# Spin–spin zero-field splitting of a triplet

The magnetic dipole interaction between two electrons can separate the three spin states of a triplet with no field applied. We derive the splitting in terms of two averages over the spatial wavefunction, $D$ and $E$, and then evaluate them for a model of the nitrogen-vacancy (NV) centre in diamond. At each **Predict**, write down your answer before reading on.

## 1. Premises and conventions

We use SI units. The electrons are at $\mathbf r_1$ and $\mathbf r_2$, and their separation is $\mathbf r=\mathbf r_1-\mathbf r_2=(x,y,z)$, of length $r$. The spin operators $\mathbf s_1$, $\mathbf s_2$ and $\mathbf S=\mathbf s_1+\mathbf s_2$ are dimensionless, that is, measured in units of $\hbar$. Greek indices run over $x,y,z$. Both $D$ and $E$ are energies.

1. The system has two electrons, and its unperturbed Hamiltonian does not depend on spin.
2. The level of interest is a triplet, with states $\Psi(\mathbf r_1,\mathbf r_2)\,|m\rangle$, where $m=+1,0,-1$ is the eigenvalue of $S_z$. The spatial function $\Psi$ is nondegenerate and normalised, has a bounded gradient, and decays at large distances.
3. Each electron carries the moment $\boldsymbol\mu_i=-g\mu_B\mathbf s_i$, where $\mu_B$ is the Bohr magneton and $g$ has the isotropic free-electron value 2.00232.
4. The perturbation is the magnetic interaction of these two moments. The Hamiltonian contains no applied field, no spin–orbit coupling and no nuclear spins.
5. The perturbation is weak compared with the distance to other levels and is treated in first order. The level shifts are then the eigenvalues of its matrix within the triplet.

The three triplet spin functions are symmetric under exchange of the electrons. The Pauli principle therefore requires

$$\Psi(\mathbf r_2,\mathbf r_1)=-\Psi(\mathbf r_1,\mathbf r_2). \tag{1}$$

## 2. The interaction operator

By magnetostatics, a point dipole $\boldsymbol\mu_2$ produces at displacement $\mathbf r$ the field

$$\mathbf B=\frac{\mu_0}{4\pi}\,\frac{3(\boldsymbol\mu_2\cdot\mathbf r)\,\mathbf r-r^2\boldsymbol\mu_2}{r^5}+\frac{2\mu_0}{3}\,\boldsymbol\mu_2\,\delta^3(\mathbf r).$$

The energy of the other dipole in this field is $-\boldsymbol\mu_1\cdot\mathbf B$. This is the energy of the pair, so it is counted once. When we insert premise 3, the minus signs of the two moments cancel and we obtain

$$H'=K\sum_{\alpha\beta}T_{\alpha\beta}\,s_{1\alpha}s_{2\beta}-\frac{8\pi}{3}K\,\mathbf s_1\cdot\mathbf s_2\,\delta^3(\mathbf r), \tag{2}$$

with

$$K=\frac{\mu_0}{4\pi}(g\mu_B)^2,\qquad T_{\alpha\beta}=\frac{r^2\delta_{\alpha\beta}-3r_\alpha r_\beta}{r^5}.$$

The tensor $T_{\alpha\beta}$ is symmetric and is even in $\mathbf r$. It is also traceless, because $\sum_\alpha T_{\alpha\alpha}=(3r^2-3r^2)/r^5=0$.

> **Predict.** Both terms of (2) are singular where the electrons meet. What does antisymmetry do to each of them?

Setting $\mathbf r_1=\mathbf r_2$ in (1) gives $\Psi=-\Psi$, so $\Psi$ vanishes there. The delta-function term samples $|\Psi|^2$ at these points, and its matrix elements within the triplet are zero.

Because the gradient is bounded, $|\Psi|^2$ is at most a constant times $r^2$ near $r=0$. The tensor grows as $r^{-3}$ and the volume element supplies $r^2\,dr$. The radial integrand is thus bounded by a constant times $r$, and the average of $T_{\alpha\beta}$ converges. We keep the first term of (2) and call it $H_{dd}$.

## 3. From two spins to the total spin

The triplet states are labelled by the total spin, so we want $H_{dd}$ in terms of $\mathbf S$.

> **Predict.** The sum $\sum T_{\alpha\beta}S_\alpha S_\beta$ contains products of a spin with itself as well as products of the two different spins. Which survive, and what factor relates the sum to $\sum T_{\alpha\beta}s_{1\alpha}s_{2\beta}$?

For a spin $1/2$, the Pauli matrix algebra gives

$$s_{i\alpha}s_{i\beta}+s_{i\beta}s_{i\alpha}=\tfrac12\delta_{\alpha\beta}.$$

Operators of different electrons commute. Expanding $S_\alpha=s_{1\alpha}+s_{2\alpha}$ therefore yields

$$S_\alpha S_\beta+S_\beta S_\alpha=\delta_{\alpha\beta}+2\,(s_{1\alpha}s_{2\beta}+s_{1\beta}s_{2\alpha}),$$

where each electron has contributed $\tfrac12\delta_{\alpha\beta}$.

Multiply by $T_{\alpha\beta}$ and sum over both indices. The term in $\delta_{\alpha\beta}$ gives the trace of $T$, which is zero, so the products of a spin with itself drop out. The symmetry of $T$ makes the two terms on the left equal, and likewise the two terms in the bracket. Hence

$$2\sum_{\alpha\beta}T_{\alpha\beta}S_\alpha S_\beta=4\sum_{\alpha\beta}T_{\alpha\beta}s_{1\alpha}s_{2\beta},$$

and

$$H_{dd}=\frac K2\sum_{\alpha\beta}T_{\alpha\beta}\,S_\alpha S_\beta. \tag{3}$$

Each $S_\alpha$ commutes with $\mathbf S^2$. It follows from (3) that $H_{dd}$ has no matrix element between a singlet and a triplet of the two electrons.

## 4. Averaging over the spatial function

In (3), $T_{\alpha\beta}$ acts on positions and $S_\alpha S_\beta$ acts on spins. All three triplet states share the same $\Psi$, so each matrix element factorises into a spatial average and a spin matrix element. Write the spatial average of a function $O$ as

$$\langle O\rangle=\iint|\Psi(\mathbf r_1,\mathbf r_2)|^2\,O\;d^3r_1\,d^3r_2.$$

The matrix required by premise 5 is then that of the spin operator

$$H=\sum_{\alpha\beta}D_{\alpha\beta}S_\alpha S_\beta,\qquad D_{\alpha\beta}=\frac K2\langle T_{\alpha\beta}\rangle. \tag{4}$$

> **Predict.** The tensor $D_{\alpha\beta}$ has nine entries. How many independent numbers determine the energy levels?

The answer is two. Averaging preserves the symmetry and the zero trace of $T$, which leaves five independent entries. A real symmetric tensor can be diagonalised by a rotation, and three of the five numbers specify that rotation. From now on $x,y,z$ are the principal axes, so that

$$H=D_{xx}S_x^2+D_{yy}S_y^2+D_{zz}S_z^2,\qquad D_{xx}+D_{yy}+D_{zz}=0.$$

## 5. The parameters D and E

Split the first two terms into their sum and difference:

$$D_{xx}S_x^2+D_{yy}S_y^2=\tfrac12(D_{xx}+D_{yy})(S_x^2+S_y^2)+\tfrac12(D_{xx}-D_{yy})(S_x^2-S_y^2).$$

The zero trace gives $D_{xx}+D_{yy}=-D_{zz}$. In a triplet $\mathbf S^2=S(S+1)=2$, so $S_x^2+S_y^2=2-S_z^2$. The terms proportional to $D_{zz}$ therefore add up to

$$-\tfrac12D_{zz}(2-S_z^2)+D_{zz}S_z^2=\tfrac32D_{zz}\left(S_z^2-\tfrac23\right).$$

With the definitions $D=\tfrac32D_{zz}$ and $E=\tfrac12(D_{xx}-D_{yy})$, the Hamiltonian becomes

$$\boxed{H=D\left(S_z^2-\tfrac23\right)+E\left(S_x^2-S_y^2\right)} \tag{5}$$

> **Predict.** Will the average that gives $E$ contain $x^2-y^2$ or $y^2-x^2$? Will its prefactor be the same as that of $D$?

From (4), $D=\tfrac34K\langle T_{zz}\rangle$ and $E=\tfrac14K\langle T_{xx}-T_{yy}\rangle$. In the difference the terms in $r^2$ cancel:

$$T_{xx}-T_{yy}=\frac{(r^2-3x^2)-(r^2-3y^2)}{r^5}=\frac{3(y^2-x^2)}{r^5}.$$

The factor of three makes the two prefactors equal:

$$\boxed{D=\frac34\,\frac{\mu_0}{4\pi}(g\mu_B)^2\left\langle\frac{r^2-3z^2}{r^5}\right\rangle,\qquad E=\frac34\,\frac{\mu_0}{4\pi}(g\mu_B)^2\left\langle\frac{y^2-x^2}{r^5}\right\rangle} \tag{6}$$

Equations (5) and (6) hold under premises 1–5 for any labelling of the principal axes. As a convention, we call $z$ the axis whose principal value has the largest magnitude.

Neither $D_{xx}$ nor $D_{yy}$ can then have the same sign as $D_{zz}$, since the zero trace would make the remaining value larger in magnitude than $D_{zz}$. Consequently $|D_{xx}-D_{yy}|\le|D_{xx}+D_{yy}|=|D_{zz}|$, which means $|E|\le|D|/3$. Exchanging the labels $x$ and $y$ reverses the sign of $E$.

## 6. The three levels

> **Predict.** Which of the states $|+1\rangle$, $|0\rangle$, $|-1\rangle$ does the $E$ term mix? Does the mean energy of the triplet move?

With the ladder operators $S_\pm=S_x\pm iS_y$,

$$S_x^2-S_y^2=\tfrac12\left(S_+^2+S_-^2\right).$$

This operator changes $m$ by two, so it connects $|+1\rangle$ with $|-1\rangle$ and annihilates $|0\rangle$. We choose phases such that $S_+|-1\rangle=\sqrt2\,|0\rangle$ and $S_+|0\rangle=\sqrt2\,|+1\rangle$. The connecting matrix element is then $\tfrac12\sqrt2\sqrt2=1$.

The $D$ term is diagonal, with entries $D(m^2-\tfrac23)$. In the order $m=+1,0,-1$,

$$H=\begin{pmatrix}\frac{1}{3}D&0&E\\0&-\frac{2}{3}D&0\\E&0&\frac{1}{3}D\end{pmatrix}.$$

The state $|0\rangle$ is already an eigenstate. The remaining two-by-two block has equal diagonal entries, so its eigenvectors are the difference and the sum of $|+1\rangle$ and $|-1\rangle$:

$$\begin{aligned}
|X\rangle&=\frac{|{-1}\rangle-|{+1}\rangle}{\sqrt2}, & W_X&=\frac D3-E,\\
|Y\rangle&=\frac{i\,(|{-1}\rangle+|{+1}\rangle)}{\sqrt2}, & W_Y&=\frac D3+E,\\
|Z\rangle&=|0\rangle, & W_Z&=-\frac{2}{3}D.
\end{aligned} \tag{7}$$

The three energies sum to zero, so the mean energy does not move. The separations are $W_X-W_Z=D-E$, $W_Y-W_Z=D+E$ and $W_Y-W_X=2E$.

Applying the ladder operators gives $S_x|X\rangle=S_y|Y\rangle=S_z|Z\rangle=0$. Each sublevel thus has zero spin projection on one principal axis.

## 7. The sign of D and the point-dipole limit

Let $\theta$ be the angle between $\mathbf r$ and the $z$ axis. The average in $D$ is then $\langle(1-3\cos^2\theta)/r^3\rangle$. Separations along the axis contribute negatively, and separations in the $xy$ plane contribute positively.

> **Predict.** Confine the electrons to two points a distance $R$ apart on the $z$ axis. Which lies lower, the pair $m=\pm1$ or the state $m=0$?

The distribution of $\mathbf r$ is now concentrated at $(0,0,\pm R)$. There $r^2-3z^2=-2R^2$ and $y^2-x^2=0$, so (6) gives

$$D=-\frac{3}{2}\frac{K}{R^3},\qquad E=0. \tag{8}$$

With the constants inserted, $D/hc$ equals −2.60 cm⁻¹ divided by $(R/\text{Å})^3$.

The pair $m=\pm1$ lies lower, at $D/3=-K/2R^3$. We can check this directly from (2). For two spins both up, with $\mathbf r$ along $z$, the energy is $K(\tfrac14-\tfrac34)/R^3=-K/2R^3$, in agreement.

> **Predict.** Now let the separation, still of length $R$, point with equal probability along three lines in the $xy$ plane, related by rotations through $2\pi/3$. What are $D$ and $E$?

Every separation has $z=0$, so $D=+\frac{3}{4}K/R^3$. The three directions give equal averages of $x^2$ and $y^2$, so $E=0$. The order of the levels is reversed, and $m=0$ lies lowest.

## 8. A three-orbital model of the NV centre

We represent the NV centre by an assumed model. Three identical orbitals, standing for carbon dangling bonds around the vacancy, are centred at the corners $\mathbf R_1,\mathbf R_2,\mathbf R_3$ of an equilateral triangle of side $L$. The triangle lies in the $xy$ plane, and $z$ is the defect axis. The nitrogen atom and all other electrons are left out of the model.

The orbitals are assumed to be spherical Gaussians of width $w$. As functions of an electron's position $\mathbf q$, they are

$$\phi_i(\mathbf q)=(2\pi w^2)^{-3/4}\exp\!\left(-\frac{|\mathbf q-\mathbf R_i|^2}{4w^2}\right).$$

Completing the square shows that $\phi_i\phi_j$ is a Gaussian of variance $w^2$ along each axis, centred at $(\mathbf R_i+\mathbf R_j)/2$. Its integral is 1 for $i=j$. For $i\ne j$ its integral is the overlap

$$\sigma=e^{-L^2/8w^2}.$$

The model's ground triplet is assumed to have one electron in each of the orthonormal combinations

$$e_x=\frac{2\phi_1-\phi_2-\phi_3}{\sqrt{6(1-\sigma)}},\qquad e_y=\frac{\phi_2-\phi_3}{\sqrt{2(1-\sigma)}}.$$

Its antisymmetric spatial function is

$$\Psi=\frac{e_x(\mathbf r_1)e_y(\mathbf r_2)-e_y(\mathbf r_1)e_x(\mathbf r_2)}{\sqrt2}.$$

> **Predict.** Both $e_x$ and $e_y$ contain $\phi_2$ and $\phi_3$. Does $\Psi$ contain a term with both electrons in the same $\phi_i$?

It does not, because such terms cancel between the two products. Define

$$A_{ij}=\frac{\phi_i(\mathbf r_1)\phi_j(\mathbf r_2)-\phi_j(\mathbf r_1)\phi_i(\mathbf r_2)}{\sqrt2},$$

so that $A_{ii}=0$ and $A_{ji}=-A_{ij}$. Expanding the numerators of $e_x$ and $e_y$ gives $2(A_{12}-A_{13})+A_{23}-A_{32}$, and the denominators multiply to $\sqrt{12}\,(1-\sigma)$. Therefore

$$\Psi=\frac{A_{12}+A_{23}+A_{31}}{\sqrt3\,(1-\sigma)}. \tag{9}$$

A rotation by $2\pi/3$ about $z$ permutes the three orbitals cyclically and leaves (9) unchanged, so it leaves $D_{\alpha\beta}$ unchanged. The same rotation turns the pair $(D_{xz},D_{yz})$ through $2\pi/3$ and the pair $(D_{xx}-D_{yy},\,2D_{xy})$ through $4\pi/3$. Both pairs must then vanish. Hence $z$ is the principal axis of largest magnitude and $E=0$.

### The dipolar integral between two Gaussian clouds

To find $D$ we need integrals of the form

$$(ij|kl)=\iint\phi_i(\mathbf r_1)\phi_j(\mathbf r_1)\,T_{zz}\,\phi_k(\mathbf r_2)\phi_l(\mathbf r_2)\,d^3r_1\,d^3r_2.$$

In each we exclude a small sphere about $r=0$ and let it shrink. The limit exists because $T_{zz}$ averages to zero over directions. Using the same rule in every term leaves the convergent total $\langle T_{zz}\rangle$ unchanged.

With this rule, the derivatives of $1/r$ obey the identity

$$\partial_\alpha\partial_\beta\frac1r=-T_{\alpha\beta}-\frac{4\pi}{3}\delta_{\alpha\beta}\,\delta^3(\mathbf r).$$

Subtracting one third of the trace removes the delta function:

$$T_{zz}=-\left(\partial_z^2-\tfrac13\nabla^2\right)\frac1r.$$

Take two normalised clouds, each of variance $w^2$ per axis, whose centres differ by a vector $\mathbf R$. Variances add, so $\mathbf r$ has a Gaussian distribution centred at $\mathbf R$ with variance $2w^2$ per axis. By Gauss's law, the average of $1/r$ over this distribution is

$$V(R)=\frac{\operatorname{erf}u}{R},\qquad u=\frac{R}{2w}.$$

Changing $\mathbf R$ shifts the distribution rigidly, so the derivatives may be applied to $V$ after averaging. For $\mathbf R$ in the $xy$ plane, $\partial_z^2V=V'/R$ and $\nabla^2V=V''+(2/R)V'$. The average of $T_{zz}$ is therefore $F(R)=\tfrac13(V''-V'/R)$.

Write $G=e^{-u^2}/(\sqrt\pi\,w)$ for the derivative of $\operatorname{erf}u$ with respect to $R$. Then

$$V'=\frac GR-\frac{\operatorname{erf}u}{R^2},\qquad V''=-\frac{G}{2w^2}-\frac{2G}{R^2}+\frac{2\operatorname{erf}u}{R^3},$$

and so

$$F(R)=\frac{f(u)}{R^3},\qquad f(u)=\operatorname{erf}u-\frac{2u}{\sqrt\pi}\left(1+\frac{2u^2}{3}\right)e^{-u^2}. \tag{10}$$

For large $u$, $f\to1$ and the point-dipole value returns. For coincident centres the distribution is spherical, so $F(0)=0$.

### Assembling the average

> **Predict.** Each product $\phi_i\phi_j$ is centred at a corner of the triangle or at the midpoint of a side. Which distances will appear in $\langle T_{zz}\rangle$?

Since $T_{zz}$ is unchanged when the electrons are exchanged, the four terms of each matrix element are equal in pairs:

$$\langle A_{ij}|T_{zz}|A_{kl}\rangle=(ik|jl)-(il|jk).$$

Two corners are $L$ apart, two midpoints are $L/2$ apart, and a midpoint is $\sqrt3L/2$ from the opposite corner. Each cloud at a midpoint carries a factor $\sigma$. Thus

$$\langle A_{12}|T_{zz}|A_{12}\rangle=(11|22)-(12|21)=F(L)-\sigma^2F(0)=F(L),$$

$$\langle A_{12}|T_{zz}|A_{23}\rangle=(12|23)-(13|22)=\sigma^2F(L/2)-\sigma F(\sqrt3L/2).$$

By the threefold symmetry, (9) produces three terms equal to the first of these and six equal to the second. Dividing their sum by $3(1-\sigma)^2$ gives

$$\langle T_{zz}\rangle=\frac{F(L)-2\sigma F(\sqrt3L/2)+2\sigma^2F(L/2)}{(1-\sigma)^2}.$$

Now set $u_0=L/2w$, so that $\sigma=e^{-u_0^2/2}$. Equations (6) and (10) give

$$D=\frac{3}{4}\frac{K}{L^3}\,\eta,\qquad \eta=\frac{f(u_0)-\dfrac{16\,\sigma}{3\sqrt3}\,f\!\left(\dfrac{\sqrt3\,u_0}{2}\right)+16\,\sigma^2f\!\left(\dfrac{u_0}{2}\right)}{(1-\sigma)^2}. \tag{11}$$

As $w\to0$, $\sigma\to0$ and $f\to1$, so $\eta\to1$. This recovers the three-direction result of Section 7 with $R=L$.

## 9. Numerical illustration

Assume a side $L$ = 0.25 nm and a width $w$ = 0.05 nm. Both are parameters of the model, and the values below belong to the model.

Point dipoles at the corners would give $D/h=\frac{3}{4}K/(hL^3)$ = 2.50 GHz. For the Gaussian orbitals, $u_0$ = 2.50 and the overlap is $\sigma$ = 0.0439.

> **Predict.** In (11), the factor $f(u_0)$ and the negative second term lower $\eta$, while the third term and the denominator raise it. Will $D$ lie above or below the point-dipole value?

| Part of $\eta$ | Value |
|---|---|
| First term (corner and corner) | 0.9715 |
| Second term (midpoint and opposite corner) | -0.1224 |
| Third term (two midpoints) | 0.0099 |
| Denominator $(1-\sigma)^2$ | 0.9141 |
| Resulting $\eta$ | 0.9396 |

For these parameters $0<\eta<1$, so $D$ keeps its positive sign and lies below the point-dipole value. The model gives $D/h$ = 2.35 GHz, or $D/hc$ = 0.0783 cm⁻¹, with $E=0$.

By (7), the sublevel $m=0$ lies lowest, at $W_Z/h$ = −1.56 GHz relative to the unsplit triplet. The sublevels $m=\pm1$ are degenerate at $W_X/h=W_Y/h$ = 0.782 GHz, which places them 2.35 GHz above it.

The splitting $D/h$ from (11) is plotted against the orbital width $w$ at fixed $L$ = 0.25 nm, together with the result of neglecting the overlap, $\eta=f(u_0)$. Narrow orbitals give the point-dipole value of 2.50 GHz, and the assumed width of 0.05 nm lies near the start of a steep fall. The two curves stay close, so most of this fall comes from the spreading of the clouds at the corners, described by $f(u_0)$, and the overlap supplies a correction.

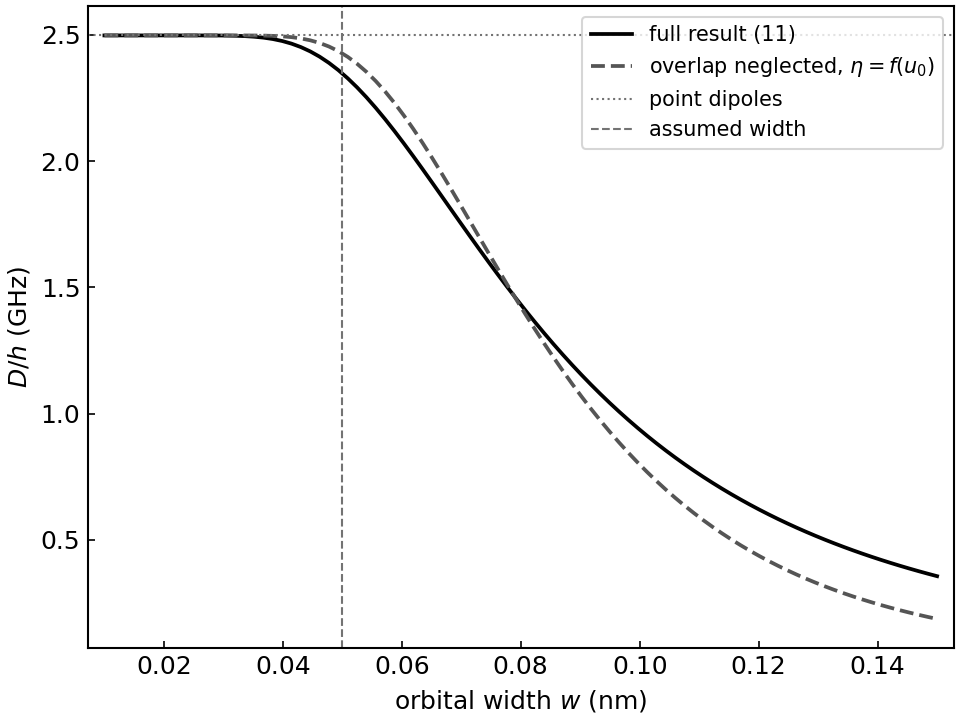

